\section*{Best cut width for a self-assembled line grid}

\subsection*{Problem}

A lamellar block copolymer pattern, aligned by directed self-assembly, has been transferred into silicon as a grid of parallel fins of width $w=12$~nm at pitch $L=28$~nm. To divide the fins into segments, a second exposure opens $M=1 \times 10^{9}$ rectangular windows, or cuts, in a mask, and an etch removes the fin material inside each window. A cut succeeds if it severs its target fin across the full width and removes nothing from the two neighbouring fins. The pattern fails if at least one cut fails.

Use the following model. The grid is periodic, the fins have straight edges and vertical sidewalls, and each target fin has a neighbour on either side. All cuts have the same width $c$, measured across the fins after the etch. The centre of cut $i$ is displaced across the fins from the centre of its target by an error $\delta_i$. The joint distribution of these errors does not depend on $c$. Each $\delta_i$ is Gaussian with zero mean and an assumed standard deviation $\sigma=1.1$~nm, and the errors of different cuts may be correlated. All probabilities below are those of this model.

\begin{enumerate}
\item[(a)] Find the largest centre error that a cut of width $c$ tolerates, and the width that maximises it.
\item[(b)] Bound the probability $P$ that the pattern fails. Evaluate the bound at the best width and at widths that differ from it by $2$~nm and $4$~nm.
\item[(c)] For a failure budget $\varepsilon=0.01$, find the largest $\sigma$ for which the bound guarantees $P\le\varepsilon$, and the range of $c$ for which it does so at the assumed $\sigma$.
\item[(d)] Let all errors acquire a common mean, an assumed overlay offset $\mu=1$~nm. Find the new bound, and the largest offset for which the budget is still guaranteed.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Tolerance and best width.}
Let $x$ run across the fins, with its origin at the centre of the target. The target occupies $-w/2\le x\le w/2$, and the near edges of its neighbours lie at $x=\pm(L-w/2)$. A cut with centre error $\delta$ extends from $\delta-c/2$ to $\delta+c/2$. We count coinciding edges as a success.

The target is severed when $\delta-c/2\le -w/2$ and $\delta+c/2\ge w/2$, which combine to
\begin{equation}
|\delta|\le\frac{c-w}{2}.
\label{eq:sever}
\end{equation}
The neighbours are spared when $\delta+c/2\le L-w/2$ and $\delta-c/2\ge-(L-w/2)$, which combine to
\begin{equation}
|\delta|\le\frac{2L-w-c}{2}.
\label{eq:spare}
\end{equation}
Success requires both conditions, so it is equivalent to $|\delta|\le t(c)$ with the tolerance
\begin{equation}
t(c)=\min\left(\frac{c-w}{2},\,\frac{2L-w-c}{2}\right)=\frac{L-w-|c-L|}{2}.
\label{eq:tol}
\end{equation}
The second form follows from $\min(a,b)=(a+b-|a-b|)/2$. The tolerance is positive for $w<c<2L-w$, here between $12$~nm and $44$~nm, and we keep to this range.

Widening the cut relaxes condition~\eqref{eq:sever} and tightens condition~\eqref{eq:spare}. By Eq.~\eqref{eq:tol} the maximum lies where the two limits are equal:
\begin{equation}
c_{\mathrm{opt}}=L=28~\mathrm{nm},\qquad
t_{\mathrm{opt}}=\frac{L-w}{2}=8.0~\mathrm{nm}.
\label{eq:opt}
\end{equation}
A centred cut of this width has its edges at $x=\pm L/2$, in the middle of the spaces on either side of the target. The best width is thus set by the pitch, whatever the fin width, and the tolerance is half the space between fins.

Since $t(c)\le t(L)$, any set of errors $\delta_1,\dots,\delta_M$ that gives a good pattern at width $c$ also gives a good pattern at width $L$. The choice $c=L$ therefore minimises $P$ itself, for any joint distribution of the errors that does not depend on $c$.

\paragraph{(b) Failure probability.}
One cut fails with the probability $p$ contained in the two tails $|\delta|>t$ of the Gaussian. With $\operatorname{erfc}(y)=(2/\sqrt{\pi})\int_y^\infty e^{-u^2}\,du$ and the substitution $u=\delta/(\sqrt{2}\,\sigma)$,
\begin{equation}
p=\frac{2}{\sigma\sqrt{2\pi}}\int_t^\infty e^{-\delta^2/(2\sigma^2)}\,d\delta
=\operatorname{erfc}\left(\frac{t}{\sqrt{2}\,\sigma}\right).
\label{eq:single}
\end{equation}
Let $N$ be the number of failed cuts. It is a sum of $M$ variables, each equal to 1 with probability $p$ and 0 otherwise, so its mean is $\langle N\rangle=Mp$ whatever the correlations. Because $N$ is a non-negative integer,
\begin{equation}
P=\sum_{n\ge1}\Pr(N=n)\le\sum_{n\ge1}n\Pr(N=n)=Mp.
\label{eq:union}
\end{equation}
This is the union bound. At the best width it reads
\begin{equation}
P\le M\operatorname{erfc}\left(\frac{L-w}{2\sqrt{2}\,\sigma}\right).
\label{eq:bound}
\end{equation}
The lengths cancel in the argument,
\begin{equation}
\frac{L-w}{2\sqrt{2}\,\sigma}
=\frac{ 16~\mathrm{nm} }{2\sqrt{2}\times 1.1~\mathrm{nm} }
=5.143,
\end{equation}
and we obtain $p=3.52 \times 10^{-13}$ and $P\le 3.52 \times 10^{-4}$. For the other widths, Eqs.~\eqref{eq:tol} and~\eqref{eq:single} give the following values; a cut that is too narrow and one that is too wide by the same amount have the same tolerance.

\begin{center}
\begin{tabular}{cccc}
\hline
$c$ (nm) & $t$ (nm) & $p$ & $Mp$\\
\hline
$28$ & $8.0$ & $3.52 \times 10^{-13}$ & $3.52 \times 10^{-4}$\\
$26$ or $30$ & $7.0$ & $1.97 \times 10^{-10}$ & $0.197$\\
$24$ or $32$ & $6.0$ & $4.91 \times 10^{-8}$ & $49.1$\\
\hline
\end{tabular}
\end{center}

In the last row $Mp$ exceeds 1, so it places no restriction on $P$, but it remains the mean number of failed cuts.

How closely $P$ approaches the bound depends on the correlations. If all cuts share one and the same error, they fail together and $P=p$. If the errors are independent, $P=1-(1-p)^M$. The inequalities $1-p\le e^{-p}$ and $e^{-y}\le1-y+y^2/2$ for $y\ge0$ then give
\begin{equation}
Mp\left(1-\frac{Mp}{2}\right)\le 1-e^{-Mp}\le P\le Mp.
\label{eq:indep}
\end{equation}
For independent errors at the best width, $P$ therefore lies below the bound by a fraction of at most $Mp/2=1.8 \times 10^{-4}$. In the second row of the table, independent errors give $P\ge 0.179$, which exceeds the budget.

\paragraph{(c) Process window.}
Define the pure number $z$ by
\begin{equation}
\operatorname{erfc}\left(\frac{z}{\sqrt{2}}\right)=\frac{\varepsilon}{M}=1 \times 10^{-11}.
\end{equation}
Numerical solution gives $z=6.807$. Since erfc is a decreasing function, $Mp\le\varepsilon$ is equivalent to $t\ge z\sigma$, and Eq.~\eqref{eq:tol} turns this into
\begin{equation}
|c-L|+2z\sigma\le L-w.
\label{eq:window}
\end{equation}
The space between fins must accommodate both the deviation of the cut width from the pitch and the allowance $2z\sigma$ for placement. The largest admissible standard deviation occurs at $c=L$:
\begin{equation}
\sigma_{\max}=\frac{L-w}{2z}
=\frac{ 16~\mathrm{nm} }{2\times 6.807 }
=1.18~\mathrm{nm}.
\end{equation}
At the assumed $\sigma$, Eq.~\eqref{eq:window} becomes
\begin{equation}
|c-L|\le 16~\mathrm{nm}-14.97~\mathrm{nm}=1.03~\mathrm{nm}.
\end{equation}
Cut widths from $26.97$~nm to $29.03$~nm thus meet the budget for any correlation between the errors.

\paragraph{(d) Overlay offset.}
With mean $\mu$, the limits $\delta=t$ and $\delta=-t$ lie at distances $t-\mu$ and $t+\mu$ from the centre of the Gaussian. Integrating each tail as in Eq.~\eqref{eq:single} gives
\begin{equation}
p(\mu)=\frac12\operatorname{erfc}\left(\frac{t-\mu}{\sqrt{2}\,\sigma}\right)
+\frac12\operatorname{erfc}\left(\frac{t+\mu}{\sqrt{2}\,\sigma}\right).
\label{eq:offset}
\end{equation}
The argument of part (a) did not use a zero mean, so $c=L$ remains the best width, and no change of width can compensate for the offset. With $t-\mu=7.0$~nm and $t+\mu=9.0$~nm, Eq.~\eqref{eq:union} gives $P\le Mp(\mu)=0.0985$. For independent errors Eq.~\eqref{eq:indep} also gives $P\ge 0.0938$, so in that case the budget is exceeded.

The plot below shows the bound $Mp$ against the deviation $|c-L|$ of the cut width from the pitch, for $M=1 \times 10^{9}$ cuts and $\sigma=1.1$~nm, without an offset and with $\mu=1$~nm. Without an offset, the bound rises from $3.52 \times 10^{-4}$ at $c=L$ and crosses the budget $\varepsilon=0.01$ at $|c-L|=1.03$~nm. With the offset it starts at $0.0985$, already above the budget, and grows as the width moves away from the pitch.

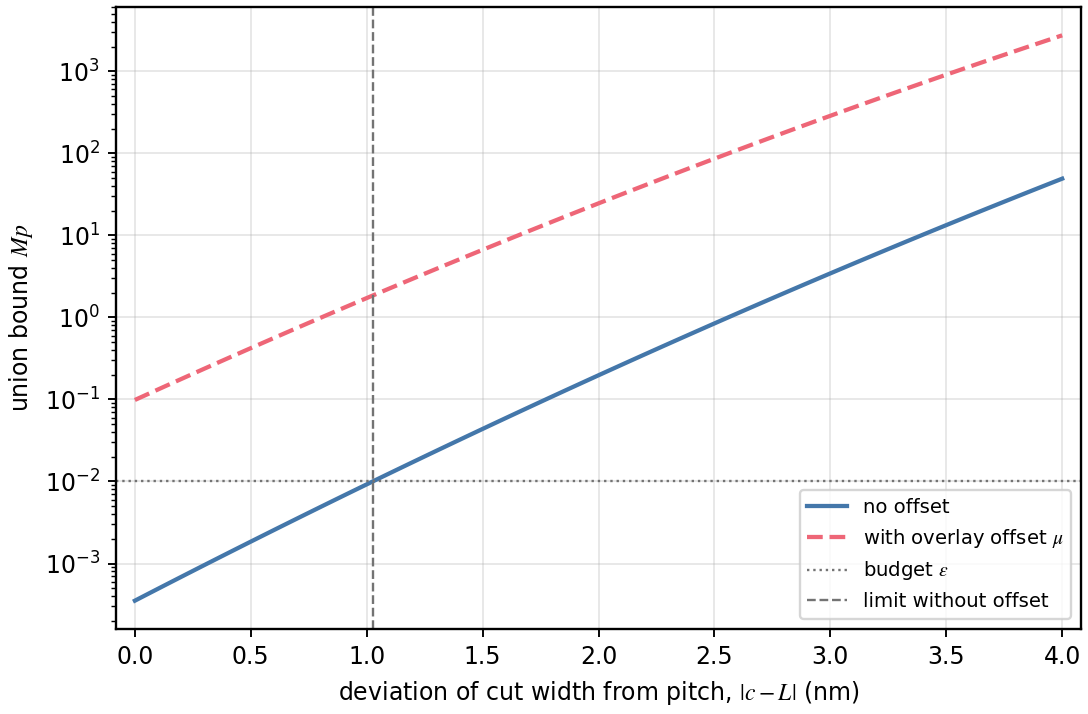

The derivative
\begin{equation}
\frac{dp}{d\mu}=\frac{e^{-(t-\mu)^2/(2\sigma^2)}-e^{-(t+\mu)^2/(2\sigma^2)}}{\sigma\sqrt{2\pi}}
\end{equation}
is positive for $\mu>0$, and $p$ is even in $\mu$. Since $Mp(0)<\varepsilon$, the equation $Mp(\mu)=\varepsilon$ has a single positive root, which is found numerically. At $c=L$ and the assumed $\sigma$, the budget is guaranteed for
\begin{equation}
|\mu|\le 0.62~\mathrm{nm}.
\end{equation}